A charge between two dielectric interfaces

Student: I have an ion of charge q in the middle of a thin oxide film, with thick oxide layers of higher permittivity on both sides. To move it from an outer layer into the film, I would pay the Born energy and stop there.

Lecturer: That treats the film as unbounded. Its two surfaces polarise and act back on the ion, so we need a second term. Let me fix the model. The film has thickness L and relative permittivity ε₁. Each outer layer fills a half-space and has relative permittivity ε₂. Both permittivities are static, positive and finite, the media are linear, uniform and isotropic, the interfaces are flat and infinite, and the ion carries the only free charge. I use SI units. The claim for an ion of radius a at the mid-plane is

ΔG = [q²/(8πε₀a)] (1/ε₁ − 1/ε₂) + W,

W = −[q²/(4πε₀ε₁L)] ln[2ε₂/(ε₁ + ε₂)].

ΔG is the electrostatic free energy of transfer from deep inside an outer layer, at fixed temperature.

Student: A point charge has infinite self-energy. What does the radius stand for?

Lecturer: The ion is a uniformly charged spherical shell of radius a, and its interior takes the permittivity of the surrounding medium. In an unbounded medium ε the shell sits at its own potential q/(4πε₀εa). Charging it from zero costs half of q times that potential, q²/(8πε₀εa). The difference between ε₁ and ε₂ is the first term of ΔG.

Student: In the film the shell also feels the surfaces, and that potential varies over the shell. Don't I need corrections in a/L?

Lecturer: Not in this model, provided the shell lies wholly inside the film. Outside the shell its field is that of a point charge at its centre, so the surfaces respond as they would to a point charge. Call the potential of that response φᵣ. It obeys Laplace's equation throughout the film, including the shell's interior. By the mean-value theorem, its average over the shell equals its value at the centre. The surfaces therefore add

W = ½ q φᵣ(centre).

Student: Why the half? The charge q sits in the potential φᵣ, so the energy should be q φᵣ.

Lecturer: The response is proportional to the charge that causes it. When the ion carries λq, with λ between 0 and 1, the response potential is λφᵣ. The charging work is ∫₀¹ λφᵣ q dλ = ½ q φᵣ. What remains is to find φᵣ at the centre, and we shall do that twice.

First derivation: multiple images

Lecturer: Start with one interface. A charge q lies in medium ε₁, and medium ε₂ is on the other side. Let r be the distance from the charge and r′ the distance from its mirror point. Try

in medium ε₁: [q/(4πε₀ε₁)] (1/r + θ/r′),
in medium ε₂: [q/(4πε₀ε₁)] τ/r.

On the interface r = r′, so continuity of the potential requires 1 + θ = τ. The normal derivatives of 1/r and 1/r′ are opposite there, so continuity of the normal displacement requires ε₁(1 − θ) = ε₂τ. The two conditions give

θ = (ε₁ − ε₂)/(ε₁ + ε₂),  τ = 2ε₁/(ε₁ + ε₂).

Student: With two surfaces I would put one image behind each and add the two energies.

Lecturer: Test that against the boundary conditions. Put the charge at z = 0 and the surfaces at z = ±L/2. The image in the upper surface sits at z = L with strength θq. It is a source that the lower surface has not yet answered.

Student: So the lower surface needs an image of the image, at z = −2L with strength θ²q. Then the upper surface complains about that one. This never ends.

Lecturer: It does not end, but it converges. The complete set has a source of strength θ^|n| q at z = nL for every integer n. With Rₙ = √(ρ² + (z − nL)²), where ρ is the distance from the axis through the ion, the potentials are

in the film: [q/(4πε₀ε₁)] Σ θ^|n| / Rₙ, over all integers n,
above the film: [q/(4πε₀ε₁)] (1 + θ) Σ θⁿ / R₋ₙ, over n = 0, 1, 2, …

Below the film, take the mirror image of the second expression.

Student: Prove that the upper surface is satisfied.

Lecturer: Pair the sources. The one at −nL, with n ≥ 0, lies a distance (n + ½)L below the upper surface. Its mirror point is at (n + 1)L, where the set holds a source of strength θⁿ⁺¹q. That is θ times the strength of its partner, as the single interface demands. The pairs use up every source once, so both interface conditions hold pair by pair. The lower surface follows by symmetry.

Student: Term by term, yes. May you add infinitely many terms?

Lecturer: Both permittivities are positive and finite, so |θ| < 1. In the film every image is at least L/2 away. Each image term is then at most 2|θ|^|n|/L in size, and its z-derivative at most 4|θ|^|n|/L². Both series converge absolutely and uniformly. The same bounds hold for the series outside. Every term vanishes at infinity, so the sums do too. All images for the film lie outside the film, and all sources for the upper layer lie below that layer, so no extra charge has been introduced. The uniqueness theorem of electrostatics then says that this is the potential.

Student: Then I can do the sum. At the ion, the images at nL and −nL each contribute θⁿ/(nL):

φᵣ(0) = [q/(4πε₀ε₁)] (2/L) Σ θⁿ/n, over n = 1, 2, 3, …

The series is −ln(1 − θ).

Lecturer: And 1 − θ = 2ε₂/(ε₁ + ε₂). Multiply by q/2:

W = −[q²/(4πε₀ε₁L)] ln[2ε₂/(ε₁ + ε₂)].

Student: What was wrong with my two separate surfaces?

Lecturer: They give the first term of the series, with θ in place of −ln(1 − θ). Since ln(1 − θ) ≤ −θ, your energy is never above the full one. For ε₂ > ε₁ the factor θ is negative, and you overstate the attraction: the second pair of images has strength θ²q and repels the ion.

Student: And if the ion is not in the middle?

Lecturer: Let it lie a distance d from the lower surface and g = L − d from the upper, and keep z = 0 at the ion. Two successive reflections shift a source by 2L and multiply it by θ². The sources are therefore

strength θ²ʲq at z = ±2jL, with j = 0 counted once as the ion itself,
strength θ²ʲ⁺¹q at z = 2g + 2jL and at z = −2d − 2jL, for j ≥ 0.

Reflection in the upper surface sends z to 2g − z. It takes −2jL to 2g + 2jL, and −2d − 2jL to 2(j + 1)L, each time with one more factor θ. The pairing works again, and the lower surface follows on exchanging d and g. Define the Lerch series

Φ(x, 1, s) = Σ xʲ/(j + s), over j = 0, 1, 2, …

Adding the inverse distances and multiplying by the charging factor gives

W(d) = [q²/(16πε₀ε₁L)] {θ Φ(θ², 1, d/L) + θ Φ(θ², 1, 1 − d/L) − 2 ln(1 − θ²)}.

Student: At d = L/2 that had better collapse to the logarithm.

Lecturer: There θ Φ(θ², 1, ½) = 2 Σ θ²ʲ⁺¹/(2j + 1) = ln[(1 + θ)/(1 − θ)]. Twice this, minus 2 ln(1 − θ²), is −4 ln(1 − θ). The 4 turns 16π into 4π, and we recover W.

Second derivation: matching Hankel components

Student: I am uneasy about guessing an infinite set of charges and then checking it. Can you get the answer without images?

Lecturer: Yes. Resolve the potential into components along the interfaces. The starting point is the identity

1/√(ρ² + z²) = ∫₀^∞ J₀(kρ) exp(−k|z|) dk,

where J₀ is the Bessel function of order zero. Away from charge, Laplace's equation allows a component J₀(kρ) to depend on z as exp(kz) or exp(−kz). Keep the ion at z = 0 and the surfaces at z = g and z = −d. In units of q/(4πε₀ε₁), the component with wavenumber k is

film: exp(−k|z|) + P exp(kz) + Q exp(−kz),
above: T exp(−kz),
below: B exp(kz).

The growing exponentials outside are absent because the potential vanishes at infinity.

Student: Four unknowns, so I need four equations.

Lecturer: Two at each surface. At z = g, continuity of potential and of normal displacement gives

(1 + Q) exp(−kg) + P exp(kg) = T exp(−kg),
ε₁[(1 + Q) exp(−kg) − P exp(kg)] = ε₂T exp(−kg).

Eliminate T:

P = θ(1 + Q) exp(−2kg).

The lower surface gives, in the same way,

Q = θ(1 + P) exp(−2kd).

Student: There is your θ again. Haven't you smuggled the images back in?

Lecturer: θ is shorthand for the ratio of permittivities that the elimination produces. We now solve two linear equations, with no image positions and no successive reflections. Substitute one into the other and use d + g = L:

P + Q = {θ[exp(−2kd) + exp(−2kg)] + 2θ² exp(−2kL)} / {1 − θ² exp(−2kL)}.

The denominator is at least 1 − θ², which is positive, so the solution exists for every k ≥ 0.

Student: And the potential at the ion?

Lecturer: Set ρ = 0 and z = 0 in the response part. Since J₀(0) = 1,

φᵣ(0) = [q/(4πε₀ε₁)] ∫₀^∞ (P + Q) dk.

At the mid-plane d = g = L/2. The numerator becomes 2θ exp(−kL)[1 + θ exp(−kL)], and its bracket cancels one factor of the denominator:

P + Q = 2θ exp(−kL) / [1 − θ exp(−kL)].

Student: The numerator is nearly the derivative of the denominator.

Lecturer: Precisely. The derivative of ln[1 − θ exp(−kL)] with respect to k is Lθ exp(−kL)/[1 − θ exp(−kL)]. Hence

∫₀^∞ (P + Q) dk = (2/L) {ln 1 − ln(1 − θ)} = −(2/L) ln(1 − θ).

Multiplication by q²/(8πε₀ε₁) gives

W = −[q²/(4πε₀ε₁L)] ln[2ε₂/(ε₁ + ε₂)],

the same result, from an elementary integral and without a series.

Student: Does this route also give the off-centre formula?

Lecturer: It does. Expand 1/[1 − θ² exp(−2kL)] as a geometric series, which converges uniformly because θ² < 1. Then

∫₀^∞ exp(−2kd) / [1 − θ² exp(−2kL)] dk = Σ θ²ʲ/[2(jL + d)] = Φ(θ², 1, d/L)/(2L).

The term with g gives Φ(θ², 1, 1 − d/L)/(2L), and the last term integrates to −ln(1 − θ²)/L. Together they reproduce W(d).

Numbers for a model stack

Student: Is the correction worth the trouble for my film?

Lecturer: Take a film of 4 nm and an ion with one elementary charge. I assume ε₁ = 4, ε₂ = 20 and a = 0.2 nm, so the energies belong to this model, not to a particular oxide. Then θ = −0.667, and

Born term: 0.720 eV,
surface term W at the mid-plane: −46.0 meV,
transfer energy ΔG: 0.674 eV.

The surfaces lower the Born barrier by 6.4 percent. Your two separate surfaces would have given −60.0 meV.

Student: Which way do the surfaces push the ion?

Lecturer: At d = L/4 the formula gives W = −66.3 meV, below the mid-plane value. The sign of that difference follows from the series. With s = d/L, each sum 1/(j + s) + 1/(j + 1 − s) is convex and symmetric about s = ½, so it is smallest there. For ε₂ > ε₁ it is multiplied by a negative θ²ʲ⁺¹, so W is largest at the mid-plane. The ion is pushed towards the nearer surface, and ΔG at the mid-plane is the top of the barrier within the range where the shell fits inside the film.

Student: If I raise ε₂ without limit, does W grow without limit?

Lecturer: No. The ratio 2ε₂/(ε₁ + ε₂) tends to 2, so W tends to −[q²/(4πε₀ε₁L)] ln 2. For this film that is −62.4 meV.

ε₂ is varied in the plot of the mid-plane surface term, with L = 4 nm and ε₁ = 4 held fixed. The full W changes sign at ε₂ = ε₁ and then levels off towards its limit. Your two separate surfaces agree with it only near the crossing and lie below it on both sides.

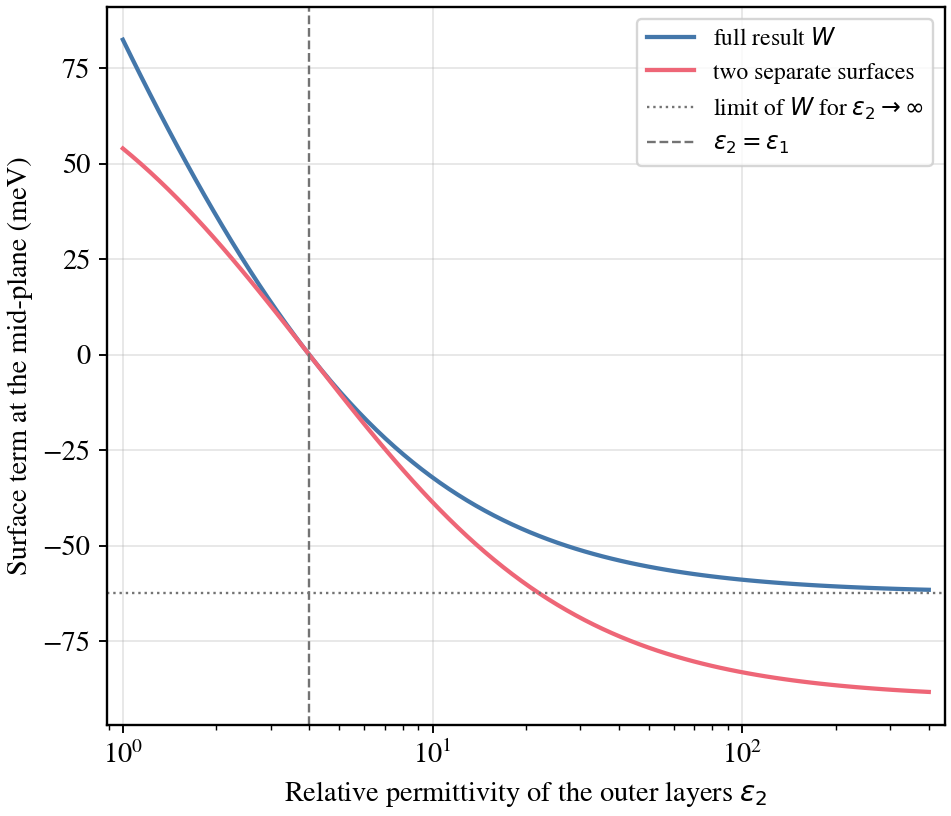

What each route assumes

Student: If both routes give the same formula, do they check everything?

Lecturer: They check the solution of the boundary problem. They share the physical model, so they cannot check that. Both assume linear, uniform, isotropic media with static permittivities, flat infinite interfaces, outer layers that fill half-spaces, and no other free charge. Both take the half from reversible charging and the Born term from the shell model, with the shell wholly inside the film.

Student: And separately?

Lecturer: The image route assumes that a mirror source can satisfy each flat interface, which we proved for one interface and extended by pairing. It needs |θ| < 1 for our convergence bounds, and it needs the uniqueness theorem to turn a successful guess into the solution.

The Hankel route assumes a potential that is symmetric about the axis through the ion, that can be resolved into components J₀(kρ), and that vanishes at infinity. Matching then fixes the four amplitudes at each k. It needs a nonzero denominator and a convergent integral over k. At the mid-plane it needs no infinite sum; off-centre, the geometric expansion brings in the Lerch series.

Student: So a lost image would show up as a disagreement, but a wrong permittivity would not.

Lecturer: Yes. A wrong ε₁ or ε₂ enters both routes alike and leaves them in agreement.